## Inferring the critical miscut of Si(111) in oxygenated NH₄F

**Data.** The following readings were made for this exercise and rounded as data are. All samples share one NH₄F bath with a fixed dissolved-oxygen content. Errors are independent standard deviations; times are error-free.

| Sample | Etch time | Reading |
|---|---|---|
| miscut $\theta_s=$ 2.0° ± 0.05° | $T=$ 1800 s | depth along [111], $D=$ 21 ± 1 nm |
| wide terrace 1 | $t_1=$ 180 s | top-bilayer fraction left, $S_1=$ 0.79 ± 0.02 |
| wide terrace 2 | $t_2=$ 270 s | top-bilayer fraction left, $S_2=$ 0.47 ± 0.02 |

**Problem.** Infer the step speed $v$, the pit nucleation rate $I$ per area and time, and the critical miscut $\theta_c$. The bilayer height is assumed to be $h=$ 0.3 nm, without error.

**Model.** Straight steps and circular pit edges, all one bilayer high, move at the same speed $v$. Pits start at zero radius, independently and uniformly. Oxygen enters through $I$. Steps on a surface of miscut $\theta$ are $L=h/\tan\theta$ apart and sweep a terrace in $L/v$. A cell of area $L^2$ then expects $IL^3/v$ nuclei. Setting this number to one defines the crossover:

$$\ell=\left(\frac vI\right)^{1/3},\qquad \tan\theta_c=\frac h\ell=h\left(\frac Iv\right)^{1/3}.$$

**Step speed.** On the miscut sample pits are omitted. In time $T$, $vT/L$ steps pass a point, each removing $h$, so

$$D=vT\tan\theta_s,\qquad v=\frac{D}{T\tan\theta_s}.$$

This gives $v=$ 0.334 ± 0.018 nm/s.

**Nucleation.** The sampled points on the wide terraces lie farther than $vt$ from any terrace edge. A point survives to time $t$ if no pit nucleated at $t'$ within distance $v(t-t')$. Nuclei counted inside existing pits change nothing, because their edges never overtake the older ones. The expected count is

$$\int_0^t I\pi v^2(t-t')^2\,dt'=\frac{\pi}{3}Iv^2t^3,$$

and the Poisson probability of zero nuclei is

$$S=e^{-\pi k^3t^3/3},\qquad k=(Iv^2)^{1/3}=\frac1t\left(\frac{3\ln(1/S)}{\pi}\right)^{1/3}.$$

The terraces give $k_1=$ 0.00338 s⁻¹ and $k_2=$ 0.00332 s⁻¹, which differ by less than their combined standard error. Their mean is $k=$ 0.00335 s⁻¹. Hence

$$I=\frac{k^3}{v^2},\qquad \tan\theta_c=\frac{hk}{v}.$$

**Errors.** Differentiating the logarithms gives, to first order,

$$\frac{\sigma_{k_i}}{k_i}=\frac{\sigma_S}{3S_i\ln(1/S_i)},\qquad \sigma_k=\tfrac12\sqrt{\sigma_{k_1}^2+\sigma_{k_2}^2},$$

$$\left(\frac{\sigma_v}{v}\right)^2=\left(\frac{\sigma_D}{D}\right)^2+\left(\frac{2\sigma_\theta}{\sin2\theta_s}\right)^2,$$

with $\sigma_\theta$ in radians. Since $k$ and $v$ come from separate readings,

$$\left(\frac{\sigma_I}{I}\right)^2=9\left(\frac{\sigma_k}{k}\right)^2+4\left(\frac{\sigma_v}{v}\right)^2,\qquad
\left(\frac{\sigma_{\tan\theta_c}}{\tan\theta_c}\right)^2=\left(\frac{\sigma_k}{k}\right)^2+\left(\frac{\sigma_v}{v}\right)^2.$$

The inferred $I$ and $v$ are correlated. Treating them as independent in $h(I/v)^{1/3}$ would give a relative error of 4.5% instead of 5.8%.

**Result.**

- $I=$ 3.37 × 10⁷ cm⁻² s⁻¹, with relative error 12%
- $\ell=$ 99.7 nm
- $\theta_c=$ 0.172° ± 0.0099°

**Meaning of the crossover.** Without steps, a top-bilayer site waits on average

$$\int_0^\infty S\,dt=\frac ck,\qquad c=\Gamma(4/3)\left(\frac3\pi\right)^{1/3}=\text{0.879}.$$

Because $\ell=v/k$, steps arrive before this mean time when $L<c\ell$, or $\tan\theta>\tan\theta_c/c$. At smaller miscut, the sweep time $L/v$ exceeds this mean time. The miscut sample has $L=$ 8.59 nm and $IL^3/v=$ 6.4 × 10⁻⁴, on the step-flow side. At fixed $v$, an eightfold rise in $I$ doubles $\tan\theta_c$.

The plot below compares the sweep time $L/v$ with the mean waiting time $c/k$ as the miscut varies, at fixed $v=$ 0.334 nm/s and $k=$ 0.00335 s⁻¹. The two times are equal at 0.196°, slightly above $\theta_c$. At the miscut sample's $\theta_s$, the sweep time is far below the mean waiting time.

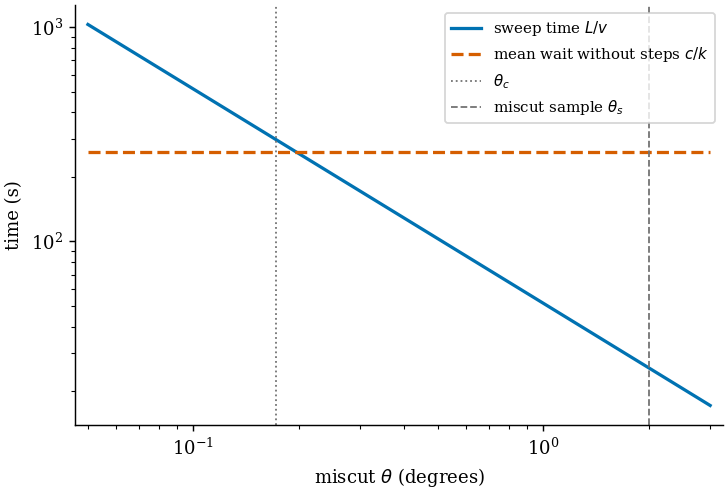

